Pairwise sums for layered solids: limits and scaling

1. Model and dimensions

Take a nonlocal functional E = ½∬ n(r) φ n(r′) d³r d³r′ whose kernel φ depends on R = |r − r′| and on the densities at the two points. For rigid, non-overlapping layers the interlayer energy is then a sum over pairs of layers. Model each layer as a uniform slab of thickness t with ρ formula units per area, stacked at spacing d > t. Two units interact through

v(R) = −C₆/(R² + b²)³,

where b is a core length. Attractions U = −E/A are per area and positive.

They are proportional to ρ²C₆, of dimension energy × length². Every stack energy is therefore

U₀ = πρ²C₆/(2d⁴)

times a function of τ = t/d, β = b/d and the number of layers N.

2. Two layers

For sheets (t = 0) a distance D apart, a ring of radius s has R² = D² + s² and area 2πR dR, so

U(D) = −2πρ² ∫ v(R) R dR (from D to ∞) = πρ²C₆/[2(D² + b²)²].

By the same integral, any kernel with the tail −C₆/R⁶ gives E/A → −πρ²C₆/(2D⁴) as D → ∞.

For slabs with centres D apart, average U(D + σ) over the height offset σ, which has weight (t − |σ|)/t² and mean square t²/6. For t, b ≪ D,

U = [πρ²C₆/(2D⁴)] [1 + (5t²/3 − 2b²)/D² + …]. (1)

The two corrections cancel at b² = 5t²/6. For b = 0 and any t < D the average is

U = [πρ²C₆/(12t²)] [(D − t)⁻² − 2D⁻² + (D + t)⁻²] = [πρ²C₆/(2D⁴)] g(t/D), (2)

g(u) = (1 − u²/3)/(1 − u²)².

For a narrow gap w = D − t ≪ t,

U = [πρ²C₆/(12t²w²)] [1 − 7w²/(4t²) + …].

The crossover between the D⁻⁴ and w⁻² laws, defined by g = 2, lies at D = √3 t.

3. Counting pairs in a stack

Sums run over m ≥ 1. Lifting N layers off a half-infinite stack separates min(m, N) pairs at distance md and costs

W(N) = Σ min(m, N) U(md).

Exfoliation of the top layer costs W(1). Cleavage, which creates two faces, costs E_c = W(∞) = Σ m U(md). A free stack of N layers has N − m pairs at distance md for m < N, so its binding per layer is

E_b(N) = W(1) − W(N)/N. (3)

Since W(N) is bounded, the bulk binding per layer E_b equals the exfoliation energy W(1).

Write B = E_b/U₀, K = E_c/U₀ and Q = K/B. For τ = β = 0,

B = ζ(4), K = ζ(3), Q₀ = ζ(3)/ζ(4) = 1.111.

A repulsion confined to adjacent layers lowers E_b and E_c equally, so it leaves their difference unchanged. Q is the ratio of the attractive parts.

4. Thin layers, small core

Summing (1), with λ = 5τ²/3 − 2β², gives

B = ζ(4) + λζ(6) + …, K = ζ(3) + λζ(5) + …,

Q = Q₀(1 − κλ + …), κ = ζ(6)/ζ(4) − ζ(5)/ζ(3) = 0.0773.

At this order thickness lowers the ratio and the core raises it.

5. Thick layers (β = 0)

Sum (2). The sum of (m − τ)⁻² over all integers is π²/sin²(πτ), so

6τ²B = π²/sin²(πτ) − 1/τ² − π²/3. (4)

Splitting m/(m ∓ τ)² = 1/(m ∓ τ) ± τ/(m ∓ τ)² gives

6τ²K = τ[ψ′(1 − τ) − ψ′(1 + τ)] − ψ(1 − τ) − ψ(1 + τ) − 2γ, (5)

with ψ the digamma function and γ Euler's constant.

For δ = 1 − τ → 0, (4) becomes 6τ²B = δ⁻² − 1 + O(δ). In K − B the term m = 1 drops out, and at τ = 1 the rest telescopes to 1/6. Hence

Q = 1 + δ² + O(δ³).

Both energies approach πρ²C₆/(12t²w²) with w = d − t: the nearest gap dominates. The crossover, defined by Q − 1 = (Q₀ − 1)/2, follows from (4) and (5) as τ = 0.624.

The reduced thickness τ runs in the plot from sheets almost to contact, at β = 0, and the ratio Q from (4) and (5) falls from Q₀ = 1.111 towards 1. The thin-layer form Q₀(1 − 5κτ²/3) follows it closely as far as the crossover at τ = 0.624. Nearer contact that form drops below 1, whereas the full result levels off as the nearest gap comes to dominate both energies.

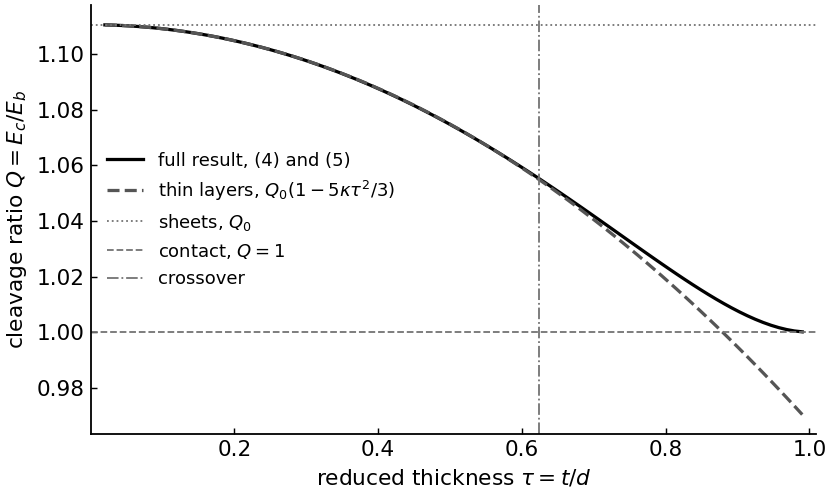

6. Large core (τ = 0)

Here B = Σ (m² + β²)⁻² and K = Σ m(m² + β²)⁻². For β ≫ 1 the Euler–Maclaurin formula gives

B = π/(4β³) − 1/(2β⁴) + …, K = 1/(2β²) − 1/(12β⁴) + …,

Q = 2β/π + 4/π² + O(1/β).

The leading term crosses Q₀ at β = πQ₀/2 = 1.74. An R⁻⁶ tail therefore does not by itself fix the ratio at Q₀.

7. Number of layers (β = 0)

At the small end, E_b(2) = U(d)/2. For N ≫ 1, apply the Euler–Maclaurin formula to the sum of (m − N)U(md) over m > N:

E_c − W(N) = U₀[1/(6N²) − (1 − τ²)/(12N⁴) + …].

Then (3) gives

E_b(N) = E_b(1 − Q/N) + U₀/(6N³) + ….

To leading order, the relative deficit falls to a tolerance η at N ≈ 1/√(6Kη) for the lifted flake and at N ≈ Q/η for the free stack.

8. Numbers for MoS₂

The compiled lattice constants of 2H-MoS₂ at 300 K are a = 3.16 Å and c = 12.294 Å (listed by arXiv:1605.07067). With two layers per cell and one formula unit per layer in it, d = c/2 = 6.147 Å and ρ = 2/(√3 a²) = 11.6 nm⁻².

Assume b = 0, C₆ = 600 eV Å⁶ per pair of formula units, and thicknesses of 2, 4 and 5 Å. The energies are thus the model's. The scale is U₀ = 8.83 meV/Å², and the sheet limit together with (4) and (5) gives:

t (Å) | τ | E_b (meV/Å²) | E_c (meV/Å²) | Q
0 | 0 | 9.55 | 10.6 | 1.111
2 | 0.325 | 11.4 | 12.5 | 1.095
4 | 0.651 | 23.7 | 24.9 | 1.051
5 | 0.813 | 61.0 | 62.3 | 1.021

The nearest-pair attraction doubles at t = d/√3 = 3.55 Å, and Q − 1 halves at t = 3.83 Å. The case t = 4 Å lies beyond both crossovers. There, thickness multiplies the binding and exfoliation energies by 2.48 and lowers the cleavage ratio from 1.11 to 1.05. For η = 1 %, a lifted flake reaches the cleavage energy with three layers, whereas a free stack needs about 105 layers to reach the bulk binding per layer.